Appendix: Retained boron dose when chlorine etches silicon during B₂H₆ doping

1. Statement of the problem

A silicon wafer is doped from B₂H₆ at 950 °C. Chlorine residue in the gas removes silicon from the same surface while boron diffuses in. The process is represented by a one-dimensional model with the following premises.

– The wafer is semi-infinite and contains no boron at t = 0.
– The gas holds the boron concentration just inside the surface at the constant value C_s for all t > 0.
– The boron diffusivity D is constant in space and time and does not depend on concentration.
– The surface recedes into the silicon at the constant speed v, counted positive. Silicon that is removed takes its boron with it.

The parameters of the model are assumed, so the numerical results belong to the model:

C_s = 10²⁰ cm⁻³ (assumed)
D = 5 × 10⁻¹⁵ cm²/s (assumed)
v = 0.05 nm/s (assumed)

The doping step lasts t_d = 600 s. The retained dose Q(t) is the number of boron atoms per unit area that are in the remaining silicon at time t.

(a) Find the limiting profile below the moving surface, its decay length and the limiting retained dose.
(b) Find the retained dose at t_d, and compare it with the limit and with the dose for v = 0.
(c) Find the time at which the retained dose reaches the fraction 0.95 of its limit.
(d) Balance the boron that diffuses in during t_d against the boron that is retained and the boron that is etched away.
(e) A dose of Q* = 1.5 × 10¹⁴ cm⁻² is required. Find the recession speeds for which it can be reached at the same C_s and D. Find the time needed if less chlorine lowers the speed to an assumed v₂ = 0.02 nm/s.

2. Solution

Diffusion equation below a receding surface

Let y be the depth measured from the original surface. At time t the silicon occupies y > vt, and the depth below the present surface is x = y − vt. At fixed y the concentration obeys Fick's second law, ∂C/∂t = D ∂²C/∂y². A point at fixed y has dx/dt = −v, so

(∂C/∂t at fixed y) = (∂C/∂t at fixed x) − v ∂C/∂x.

Since ∂/∂y = ∂/∂x at fixed t, the equation in the frame of the surface is

∂C/∂t = D ∂²C/∂x² + v ∂C/∂x, x > 0, (1)

with C(0,t) = C_s, C(x,0) = 0 and C → 0 as x → ∞.

Part (a): limiting profile and dose ceiling

A profile that is stationary in this frame satisfies D C″ + v C′ = 0. One integration gives C′ proportional to exp(−vx/D). With C(0) = C_s and C → 0 at great depth,

C_∞(x) = C_s exp(−vx/D). (2)

Integration over x from 0 to ∞ gives the dose of this profile:

Q_∞ = C_s D/v. (3)

The speed in the units of D is v = 5.00 × 10⁻⁹ cm/s. The decay length is

D/v = (5 × 10⁻¹⁵ cm²/s)/(5.00 × 10⁻⁹ cm/s) = 1.00 × 10⁻⁶ cm = 10 nm,

and the limiting dose is

Q_∞ = (10²⁰ cm⁻³)(1.00 × 10⁻⁶ cm) = 1.00 × 10¹⁴ cm⁻².

It remains to show that the wafer approaches this state from zero dose, and that Q_∞ is a ceiling. Both follow from the time-dependent solution.

Time-dependent profile

In the fixed coordinate, erfc[y/(2√(Dt))] solves Fick's second law. With y = x + vt, one solution of (1) is therefore

erfc[(x + vt)/(2√(Dt))].

For a second solution, put C = exp(−vx/D) g(x,t) into (1). The terms proportional to g cancel, and

∂g/∂t = D ∂²g/∂x² − v ∂g/∂x.

This is (1) with v replaced by −v, so g = erfc[(x − vt)/(2√(Dt))] is a solution. Half the sum of the two, multiplied by C_s, is

C(x,t) = (C_s/2) { erfc[(x + vt)/(2√(Dt))] + exp(−vx/D) erfc[(x − vt)/(2√(Dt))] }. (4)

At x = 0 the identity erfc(z) + erfc(−z) = 2 gives C = C_s. For x > 0 and t → 0 both arguments tend to +∞, so C → 0. The same holds for x → ∞ at fixed t. Equation (4) thus meets all the conditions of the problem. At fixed x and t → ∞ the first erfc tends to 0 and the second to 2, which gives the limiting profile (2).

Time-dependent dose

Integrating (1) over x from 0 to ∞ gives

dQ/dt = −D (∂C/∂x at x = 0) − v C_s. (5)

The first term is the diffusive flux into the silicon, and the second is the loss of boron with the etched silicon. Define the dimensionless number

u = v√t/(2√D), so that u² = v²t/(4D).

Differentiation of (4) at the surface gives

−D (∂C/∂x at x = 0) = C_s { √(D/(πt)) exp(−u²) + (v/2)(1 + erf u) }. (6)

Inserted in (5), this becomes

dQ/dt = C_s { √(D/(πt)) exp(−u²) − (v/2) erfc u }. (7)

From t = 4Du²/v² follow dt = (8Du/v²) du and √(D/(πt)) = v/(2u√π). Hence

dQ/du = (C_s D/v) { (4/√π) exp(−u²) − 4u erfc u }. (8)

The two integrals from 0 to u are

∫ (4/√π) exp(−z²) dz = 2 erf u,
∫ 4z erfc z dz = 2u² erfc u − (2u/√π) exp(−u²) + erf u,

the second by parts. With Q = 0 at t = 0,

Q(t) = (C_s D/v) q(u),
q(u) = erf u + (2u/√π) exp(−u²) − 2u² erfc u. (9)

Why the limit is a ceiling

For z > u > 0 the factor z/u exceeds 1, so

∫ exp(−z²) dz < ∫ (z/u) exp(−z²) dz = exp(−u²)/(2u),

where both integrals run from u to ∞. Multiplication by 2/√π gives

erfc u < exp(−u²)/(u√π). (10)

By (10) the bracket in (8) is positive, so the retained dose rises throughout the step. Also by (10), u² erfc u → 0 as u → ∞, so q → 1. A quantity that rises steadily towards 1 stays below 1 at every finite time. Under the stated premises Q_∞ = C_s D/v is therefore a ceiling that is approached and not reached.

The rate of approach follows from the deficit

1 − q = (1 + 2u²) erfc u − (2u/√π) exp(−u²).

Inserting (10) gives

0 < 1 − q < exp(−u²)/(u√π), with u² = v²t/(4D). (11)

The fraction q depends on time through v²t/D alone. The time scale is thus D/v², and the exponential in the bound has the time constant 4D/v². Here

D/v² = (5 × 10⁻¹⁵ cm²/s)/(5.00 × 10⁻⁹ cm/s)² = 200 s.

Part (b): dose after the doping step

For v → 0 at fixed t, u → 0 and q → 4u/√π. Equation (9) then gives the dose without etching,

Q₀(t) = 2C_s √(Dt/π). (12)

For the given step,

u_d = (5.00 × 10⁻⁹ cm/s) √(600 s)/(2√(5 × 10⁻¹⁵ cm²/s)) = 0.866,
q(u_d) = 0.910,
Q(t_d) = 0.910 × 1.00 × 10¹⁴ cm⁻² = 9.10 × 10¹³ cm⁻².

Without etching the same step would give Q₀(t_d) = 1.95 × 10¹⁴ cm⁻², which is above the ceiling. At the depth x = D/v, equation (4) gives C = 3.43 × 10¹⁹ cm⁻³ at t_d, against C_s/e = 3.68 × 10¹⁹ cm⁻³ in the limiting profile.

The table follows the two doses through successive doublings of time. In units of Q_∞ the dose without etching is Q₀/Q_∞ = 2√(v²t/(πD)).

v²t/D | t (s) | Q/Q_∞, etched | Q₀/Q_∞, v = 0
1 | 200 | 0.7201 | 1.1284
2 | 400 | 0.8493 | 1.5958
4 | 800 | 0.9432 | 2.2568
8 | 1600 | 0.9885 | 3.1915
16 | 3200 | 0.9992 | 4.5135

The dose without etching grows as √t without bound, while the etched dose converges to 1 in these units.

Part (c): time to a stated fraction of the ceiling

The condition is q(u) = 0.95. Since q rises steadily, it has one root, found numerically from (9) as u = 1.04. Then

t = 4u² D/v² = 4 × (1.04)² × 200 s = 858 s.

Part (d): boron balance

Integration of (5) from 0 to t_d gives

(boron diffused in) = Q(t_d) + C_s v t_d.

The etched thickness is v t_d = (0.05 nm/s)(600 s) = 30 nm. The terms are

retained: 9.10 × 10¹³ cm⁻²,
etched away: C_s v t_d = 3.00 × 10¹⁴ cm⁻²,
diffused in: 3.91 × 10¹⁴ cm⁻².

The retained part is the fraction 0.233 of the boron that diffused in. In the limiting state the flux into the silicon is C_s v, equal to the loss by etching, so a longer step passes more boron through the surface while the retained dose tends to a constant.

Part (e): speed allowed by a required dose

Because Q(t) rises from 0 towards C_s D/v without reaching it, the dose Q* is attained at a finite time if and only if Q* < C_s D/v, that is,

v < C_s D/Q*. (13)

The bound is

C_s D/Q* = (10²⁰ cm⁻³)(5 × 10⁻¹⁵ cm²/s)/(1.5 × 10¹⁴ cm⁻²) = 3.33 × 10⁻⁹ cm/s = 0.0333 nm/s.

The original speed of 0.05 nm/s exceeds this bound, so no extension of the step delivers Q*. The lower speed v₂ = 0.02 nm/s satisfies (13). Its ceiling is C_s D/v₂ = 2.50 × 10¹⁴ cm⁻², and the required fraction is

q = Q*/(C_s D/v₂) = 0.600.

Equation (9) gives the root u = 0.371, and hence

t = 4u² D/v₂² = 4 × (0.371)² × 1250 s = 689 s.

Without etching, (12) solved for time gives t = πQ*²/(4C_s²D) = 353 s for the same dose. The remaining etching at v₂ therefore lengthens the step by the factor 1.95.

The retained dose Q is plotted against time for no etching, for v₂ = 0.02 nm/s and for the original speed of 0.05 nm/s, with C_s = 10²⁰ cm⁻³ and D = 5 × 10⁻¹⁵ cm²/s held fixed. The first two curves cross the required dose Q*, the one for v₂ later than the one without etching. The curve for the original speed levels off towards its ceiling, which lies below Q*.

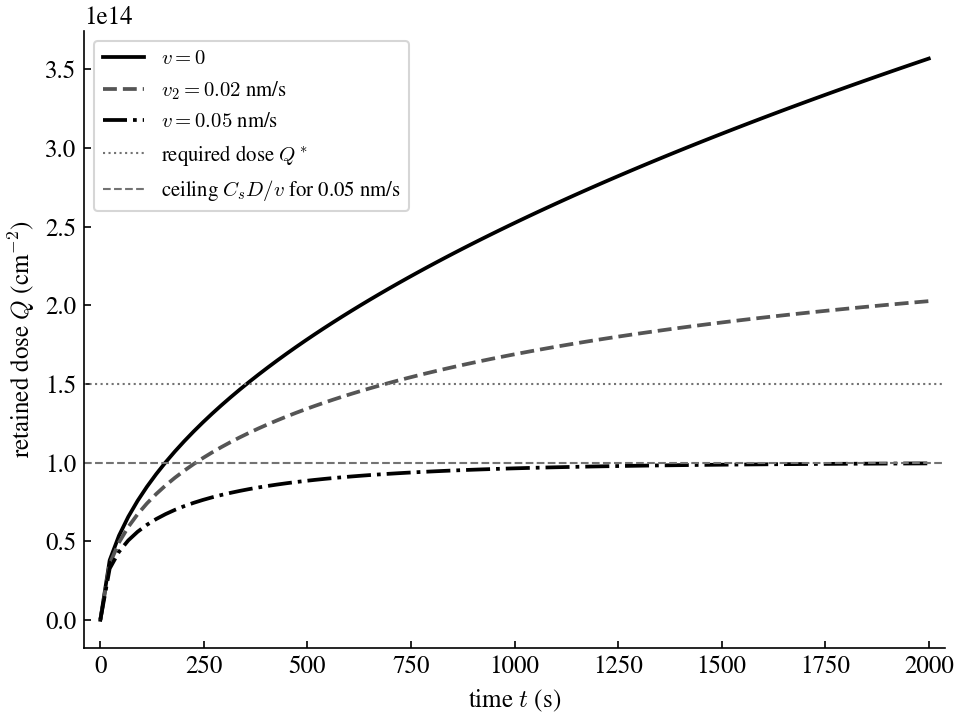

3. Results

(a) C_∞(x) = C_s exp(−vx/D), with D/v = 10 nm and Q_∞ = C_s D/v = 1.00 × 10¹⁴ cm⁻².
(b) Q(t_d) = 9.10 × 10¹³ cm⁻², the fraction 0.910 of the ceiling; for v = 0 the dose is 1.95 × 10¹⁴ cm⁻².
(c) The fraction 0.95 of the ceiling is reached at 858 s.
(d) Of 3.91 × 10¹⁴ cm⁻² diffused in, 3.00 × 10¹⁴ cm⁻² is etched away.
(e) The required dose is attainable for v < 0.0333 nm/s; at v₂ it takes 689 s.